READ CYLINDER AROUND A CHARGED MISFIT DISLOCATION

1. Model and conventions

- Relaxed SiGe on Si, n-type on both sides, donor density N_D = 10¹⁶ cm⁻³, T = 300 K.
- Straight parallel misfit lines. Spacing within one interface: p = 500 nm. Several such interfaces are stacked h = 500 nm apart, so the lines form a rectangular grid in cross-section.
- Sites along a line: assumed spacing c = 0.4 nm, assumed filling f = 0.1 (net captured electrons per site). Both stay fixed.
- Line charge per length: λ = −ef/c, with e > 0, placed on the axis r = 0.
- Depletion approximation: all donors ionised, no free carriers for r < R, neutral crystal beyond R. The charged region r < R is the Read cylinder.
- The model has no band step at the interfaces and one permittivity ε = ε_r ε₀ throughout, with ε_r = 11.7 (compiled value for Si, Ioffe Institute).
- φ = 0 in the neutral crystal. An electron has potential energy −eφ.

Wanted: the barrier eV that an electron climbs to reach the core radius r₀, where V = −φ(r₀). Assumed r₀ = 0.4 nm.

2. WRONG attempt (planar depletion formula)

W1. Charge balance per length: πR²N_D = f/c, so

R = √( f/(πcN_D) ) = 89.2 nm.

W2. Poisson equation in the depleted region:

d²φ/dr² = −eN_D/ε.

W3. Integrate twice with φ(R) = 0 and φ′(R) = 0:

φ_w(r) = −(eN_D/2ε)(R − r)².

W4. Barrier at the core:

V_w = (eN_D/2ε)(R − r₀)² = 0.0610 V. WRONG.

3. Symptom

Apply Gauss's law to a coaxial cylinder of radius r. The radial field is E = −dφ/dr, and the enclosed charge per length is

Q(r) = 2πrεE.

From φ_w:

Q_w(r) = −2πr eN_D(R − r) → 0 as r → 0.

The line has lost its charge. W1, however, put −ef/c = −eN_DπR² on it.

At r = r₀, as percentages of λ:

- enclosed according to φ_w: 2r₀(R − r₀)/R² = 0.893 %
- required, line plus donors inside r₀: 1 − r₀²/R² = 99.998 %

4. Faulty line: W2

W1 is sound. W2 is the Poisson equation for flux between parallel planes of equal area. Around a line, the area crossed by the flux grows as r, and the Laplacian is

(1/r) d/dr( r dφ/dr ) = d²φ/dr² + (1/r) dφ/dr.

W2 drops the second term. Put φ_w into the full Laplacian to find the charge density it really describes:

ρ_w = −ε∇²φ_w = eN_D(2 − R/r).

This is not the donor charge eN_D. It is negative for r < R/2, and its integral over the cylinder is zero. The planar solution has replaced the line charge by a spread-out negative cloud.

5. Mended derivation

M1. Keep R from W1.

M2. For 0 < r < R:

(1/r) d/dr( r dφ/dr ) = −eN_D/ε.

M3. Integrate once. Since φ′(R) = 0,

r dφ/dr = (eN_D/2ε)(R² − r²).

Check at the axis: Q(r) = −2πrε dφ/dr → −πR²eN_D = −ef/c. The line charge is back.

M4. Divide by r and integrate from r to R with φ(R) = 0:

φ(r) = −(eN_D/2ε)[ R² ln(R/r) − (R² − r²)/2 ]

φ(r) = −(eN_D/4ε)[ 2R² ln(R/r) − R² + r² ].

M5. Barrier at the core:

V = −φ(r₀) = 0.302 V.

M6. Neighbours. A whole cylinder is neutral, so by Gauss's law its field vanishes outside R. Here 2R = 178 nm is smaller than both p and h. The cylinders are disjoint, and each line keeps the φ(r) of M4.

Where in the Read cylinder does the planar formula lose the barrier? The plot shows −φ(r) from M4 and −φ_w(r) from W3 against the radius on a logarithmic axis, with N_D = 10¹⁶ cm⁻³, f = 0.1, c = 0.4 nm and ε_r = 11.7 held fixed. The curves merge near R, but towards the core the planar one levels off while the cylindrical one keeps rising.

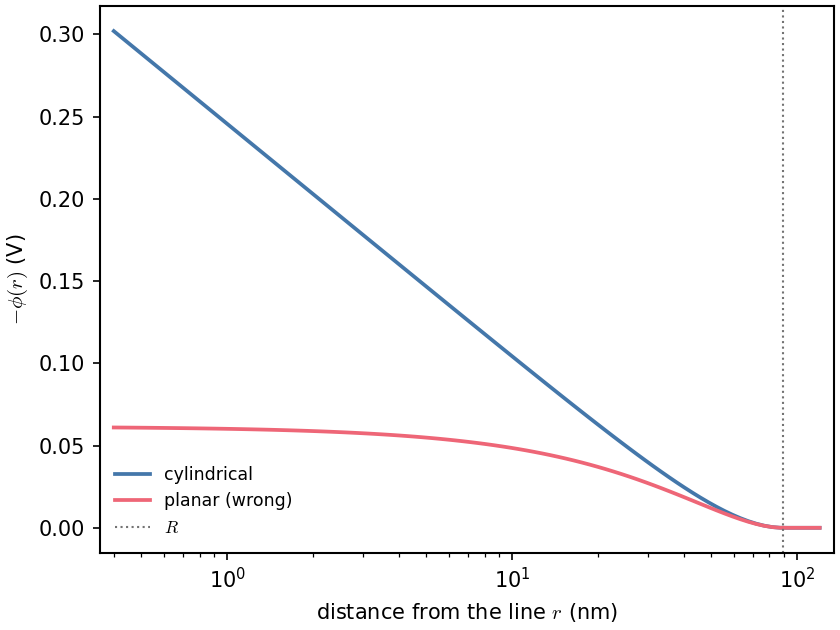

6. Size of the error

Barrier:

- planar: 0.0610 V
- cylindrical: 0.302 V
- ratio V/V_w = 4.95

The Boltzmann factor exp(−eV/k_BT) for reaching r₀ comes out too large by exp[e(V − V_w)/k_BT] = 1.1 × 10⁴.

General form, with s = r₀/R:

V/V_w = [ ln(1/s) − (1 − s²)/2 ] / (1 − s)².

Set u = 1 − s and expand the logarithm for 0 < u < 1:

V/V_w = 1 + u/3 + u²/4 + …

All terms are positive, so the planar barrier is too low for every r₀ between 0 and R. Two limits:

- s → 1: the ratio tends to 1. The depleted shell is thin compared with its radius, and the planar formula is recovered.
- s → 0: the ratio grows without bound, as ln(1/s). A thin line lies at this end.

7. The same slip run backwards

Let the barrier V = 0.302 V be known and the radius be sought. The planar width gives

R_w = r₀ + √( 2εV/(eN_D) ) = 198 nm,

against the true R = 89.2 nm. Charge balance then turns R_w into a filling f_w = πcN_D R_w² = 0.493, against the true 0.1.

8. Full depletion

Let n_d be the number of parallel lines per unit cross-section. They capture n_d f/c electrons per volume. At fixed f, all donor electrons are captured when n_d f/c = N_D:

n_d* = N_D c/f = 1/(πR²) = 4.00 × 10⁹ cm⁻².

This step counts charge and needs no potential. At n_d* the discs of area πR² add up to the whole cross-section. Disjoint discs leave gaps, so at n_d* some must overlap, and the φ(r) of M4 no longer applies there.

The stack has n_d = 1/(ph) = 4.00 × 10⁸ cm⁻². The lines therefore hold 10 % of the donor electrons.

With R_w from section 7, the threshold would come out as 1/(πR_w²) = 8.12 × 10⁸ cm⁻², too low by a factor (R_w/R)² = 4.93.

9. Result

For disjoint cylinders in the depletion approximation:

R = √( f/(πcN_D) )
φ(r) = −(eN_D/4ε)[ 2R² ln(R/r) − R² + r² ], 0 < r ≤ R

For parallel lines at fixed filling, by charge count:

n_d* = N_D c/f

The numbers for R, V and n_d* belong to the model with the assumed f, c and r₀.